The effective dimension $D$ of a ferroelectric domain wall can be found by counting soft bends: the number with stiffness $K$ below a threshold $\kappa$ grows as $\kappa^{D/2}$. The maps show these bends by wavevector for a model 180° wall without pinning, polarized along $z$. Raising the threshold 16-fold multiplies the area by $16^{D/2}$. Since blue is a stretched copy of pink, counting grey boxes gives that factor.

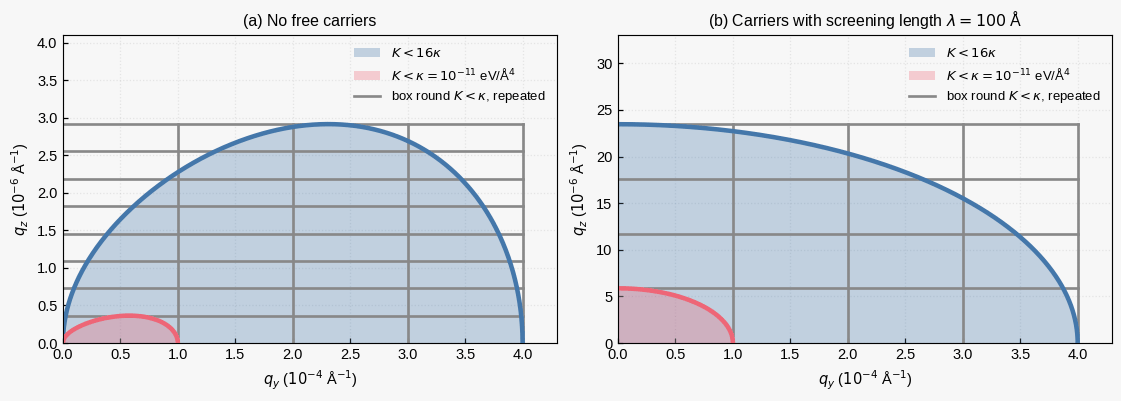

**Prediction: raise $\lambda$ in (b) from 100 to $10^4$ Å.**

At the left edge, linear screening gives nearly $K\propto\lambda q_z^2$, so both intercepts should fall tenfold, blue's to a little over 2 on the same scale. Screening now fades beyond $q_y\approx1/\lambda$, which is exactly where pink ends. Pink should therefore keep its falling outline. Blue reaches much further and must approach its dome in (a), whose summit lies above the new intercept. It should rise to a hump before it falls.

Blue is then no longer a stretched pink, and the area ratio should land between the box counts of (a) and (b). The thresholds now help set the answer: lower both far enough and $D$ tends to the value from (b); raise both, within the long-wave range, and it tends to that from (a).